## Inferring the pCCSD parameters from the amplitudes of H₄

### Two-electron identities

Let $i,j,k,l$ label occupied and $a,b,c,d$ virtual real spin orbitals of a Hartree–Fock determinant $\Phi$ with energy $E_0$. Repeated indexes are summed, $\langle kl\|cd\rangle=\langle kl|cd\rangle-\langle kl|dc\rangle$, and $P(ij)f_{ij}=f_{ij}-f_{ji}$. With $T_2=\tfrac14t_{ij}^{ab}\,a_a^\dagger a_b^\dagger a_ja_i$, the coupled-cluster doubles equations are $\Lambda+A+B+C+D=0$. Here $\Lambda=\langle\Phi_{ij}^{ab}|(H-E_0)(1+T_2)|\Phi\rangle$, and the hole-line, hole-ladder, particle-line and ring terms are

$$A=-\tfrac12P(ij)\langle kl\|cd\rangle t_{ik}^{ab}t_{jl}^{cd},\qquad B=\tfrac14\langle kl\|cd\rangle t_{ij}^{cd}t_{kl}^{ab},$$

$$C=-\tfrac12P(ab)\langle kl\|cd\rangle t_{ij}^{ac}t_{kl}^{bd},\qquad D=P(ij)\langle kl\|cd\rangle t_{ik}^{ac}t_{jl}^{bd}.$$

Define $E_c=\tfrac14\langle kl\|cd\rangle t_{kl}^{cd}$. For two electrons take $(i,j)=(1,2)$ and introduce the antisymmetric matrices $\tau_{ab}=t_{ij}^{ab}$ and $v_{cd}=\langle ij\|cd\rangle$, so that $E_c=\tfrac12v_{cd}\tau_{cd}$. In $B$ and $C$ both orders of $(k,l)$ contribute equally. In $A$ and $D$ antisymmetry forces $(k,l)=(2,1)$ before $P$ acts. Each $P$ doubles its term, giving

$$A=-2E_c\tau,\qquad B=E_c\tau,\qquad D=-C=2\tau v\tau^{\mathsf T}.$$

Hence $A/2+B=0$ and $C+D=0$. Parametrized coupled cluster with singles and doubles (pCCSD) replaces $A+B+C+D$ by

$$\tfrac12A+\alpha\left(\tfrac12A+B\right)+\beta\,(C+D)$$

and keeps all other CCSD terms. For two electrons it equals CCSD, and thus full configuration interaction, for any $\alpha,\beta$. Each term is connected and transforms as a tensor under rotations among occupied or among virtual orbitals, so the energy is extensive and invariant under these rotations. The choice $(\alpha,\beta)=(1,1)$ is CCSD, and $(1,0)$ defines 2CC.

### The problem

Model an H₄ rectangle with one orthonormal orbital per atom, hopping integrals $-h$ along the short sides and $-w$ along the long sides, and on-site repulsion $U$ as the sole two-electron integral. The assumed values are $h$ = 4 eV, $w$ = 3 eV and $U$ = 8 eV.

Orbital invariance lets us use the bonding (occupied) and antibonding (virtual) orbitals of the short sides L and R, phased as mirror images. The Fock matrix has a gap $2h$ between them and couples like orbitals of L and R by $-w$. A two-electron integral equals $K=U/2$ if its four orbitals lie on one side and an even number are antibonding; otherwise it vanishes. Singles vanish because they are odd under the reflection bisecting both short sides.

Write $T_{ij}^{ab}=t_{i\uparrow j\downarrow}^{a\uparrow b\downarrow}$ with spatial labels. For a singlet, $T_{ij}^{ab}=T_{ji}^{ba}$, and the same-spin amplitudes are $T_{ij}^{ab}-T_{ij}^{ba}$. The symmetry L ↔ R then leaves six amplitudes. The following pCCSD values were made for this exercise and rounded to four decimals.

| $x=T_{LL}^{LL}$ | $y=T_{LL}^{RR}$ | $p=T_{LL}^{LR}$ | $q=T_{LR}^{LL}$ | $u=T_{LR}^{LR}$ | $z=T_{LR}^{RL}$ |
|---|---|---|---|---|---|
| -0.2895 | -0.0377 | -0.0828 | 0.0831 | 0.0700 | 0.1017 |

Find $\alpha$ and $\beta$ with their errors, and decide whether the calculation was CCSD, 2CC or neither.

### Inversion

Put $s=2w(q-p)$ and $r=w(u+z-x-y)$. The Slater–Condon rules for $\Lambda$ and the sums defining $A$ to $D$ give one equation per amplitude, with these entries:

| Row | $\Lambda$ | $A/U$ | $(A/2+B)/K$ | $(C+D)/K$ |
|---|---|---|---|---|
| $x$ | $K+4hx+s$ | $-x^2-q^2$ | $y^2-q^2$ | $2(u^2-uz+z^2-p^2)$ |
| $y$ | $(4h+U)y+s$ | $-xy-q^2$ | $xy-q^2$ | $2(q^2-xy)$ |
| $p$ | $4hp+r$ | $-xp-q(u+z)/2$ | $yp-q(u+z)/2$ | $q(u+z)-p(x+y)$ |
| $q$ | $4hq-r$ | $-q(3x+y)/2$ | $q(y-x)/2$ | $0$ |
| $u$ | $(4h+U)u-Uz-s$ | $-xu-pq$ | $pq-xu$ | $0$ |
| $z$ | $(4h-U)z-s$ | $-xz-pq$ | $pq-xz$ | $0$ |

At given amplitudes the equations are linear in the parameters. Row $z$ contains $\alpha$ alone, and row $y$ contains the combination $\gamma=\alpha-2\beta$. With $M=pq-xz$ and $N=xy-q^2$,

$$\alpha=\frac{K(xz+pq)+s-(4h-U)z}{KM},\qquad \gamma=\frac{K(xy+q^2)-s-(4h+U)y}{KN}.$$

The data give $M$ = 0.0226 and $N$ = 0.00401, hence $\alpha$ = 0.405, $\gamma$ = -1.205 and $\beta=(\alpha-\gamma)/2$ = 0.805.

### Propagation of the rounding errors

Let $\mathbf t=(x,y,p,q,z)$. Both rows remain satisfied when data and inferred parameters change together, so to first order

$$\mathbf g_z\cdot\delta\mathbf t+KM\,\delta\alpha=0,\qquad \mathbf g_y\cdot\delta\mathbf t+KN\,\delta\gamma=0.$$

The gradients of the rows at fixed parameters are

$$\mathbf g_z=\big(-(1+\alpha)Kz,\ 0,\ 2w+(\alpha-1)Kq,\ -2w+(\alpha-1)Kp,\ 4h-U-(1+\alpha)Kx\big),$$

$$\mathbf g_y=\big((\gamma-1)Ky,\ 4h+U+(\gamma-1)Kx,\ -2w,\ 2w-2(1+\gamma)Kq,\ 0\big).$$

Thus $\delta\alpha=\mathbf S_\alpha\cdot\delta\mathbf t$ and $\delta\beta=\mathbf S_\beta\cdot\delta\mathbf t$, where

$$\mathbf S_\alpha=-\frac{\mathbf g_z}{KM},\qquad \mathbf S_\beta=\frac12\left(\mathbf S_\alpha+\frac{\mathbf g_y}{KN}\right).$$

Take the rounding errors as independent and uniform on $[-\epsilon,\epsilon]$ with $\epsilon$ = 0.00005, so that each has variance $\epsilon^2/3$. Each parameter then has standard deviation $\epsilon|\mathbf S|/\sqrt3$ and first-order worst-case error $\epsilon\sum_n|S_n|$.

| Parameter | Estimate | Standard deviation | Worst case |
|---|---|---|---|
| $\alpha$ | 0.405 | 0.0041 | 0.012 |
| $\beta$ | 0.805 | 0.026 | 0.067 |

The correlation coefficient of the two estimates, the cosine of the angle between $\mathbf S_\alpha$ and $\mathbf S_\beta$, is 0.28. The largest sensitivity is $\partial\beta/\partial y$ = 828.

The values $\alpha=1$, $\beta=0$ and $\beta=1$ all lie outside the worst-case intervals, so the calculation was neither CCSD nor 2CC. The data were generated with the assumed values $\alpha$ = 0.4 and $\beta$ = 0.8, which lie inside them.

The parameters allowed by the data are compared with CCSD and 2CC in the $(\alpha,\beta)$ plane, where each row of the amplitude equations is a straight line at the given amplitudes, $h$, $w$ and $U$. Rows $z$ and $y$ cross at the estimate $\alpha$ = 0.405, $\beta$ = 0.805, far from both methods. Rows $x$ and $p$, which were not used in the inversion, pass close to the same point and so provide a check.

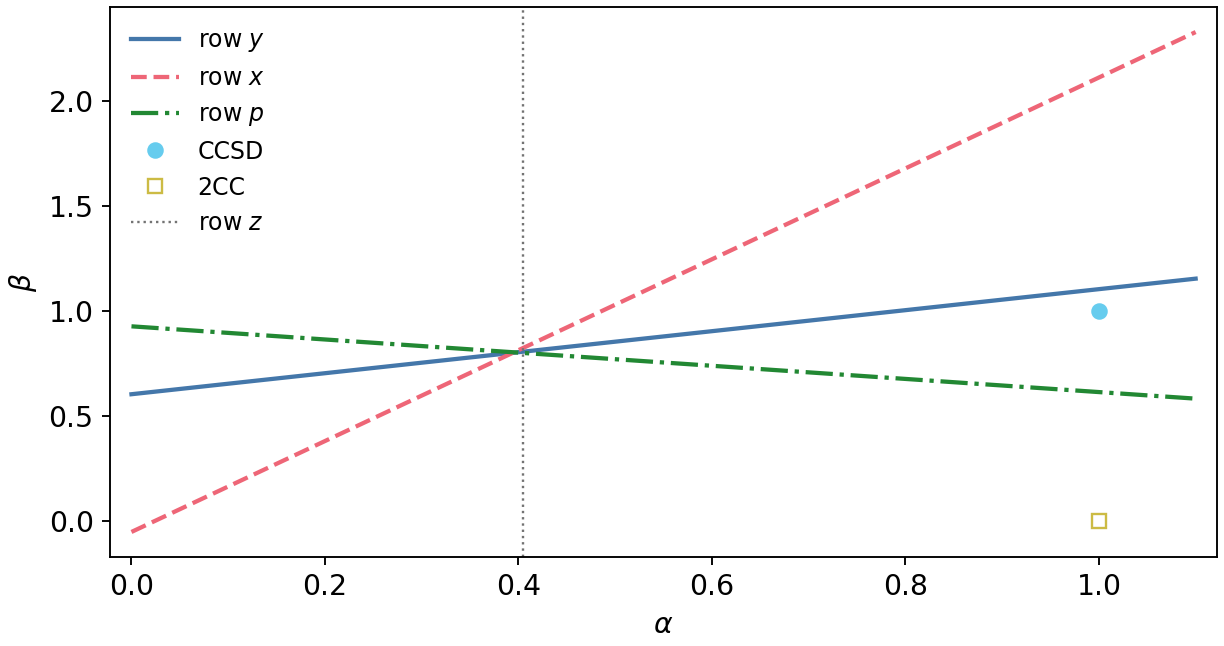

The two-electron identities also limit this inference. At $w=0$ the rectangle separates into two H₂ molecules, all amplitudes except $x$ vanish, and $\alpha$ and $\beta$ drop out of every row. The equations are unchanged when $w$, $p$ and $q$ change sign together. On the solution that continues analytically from the separated molecules, therefore, $p,q=O(w)$ and $y,u,z=O(w^2)$, so $M,N=O(w^2)$. The last component of $\mathbf g_z$ and the second of $\mathbf g_y$ stay nonzero for the present $h$, $U$, $\alpha$ and $\beta$. At fixed $\epsilon$, both first-order errors thus grow at least as fast as $w^{-2}$ as $w\to0$.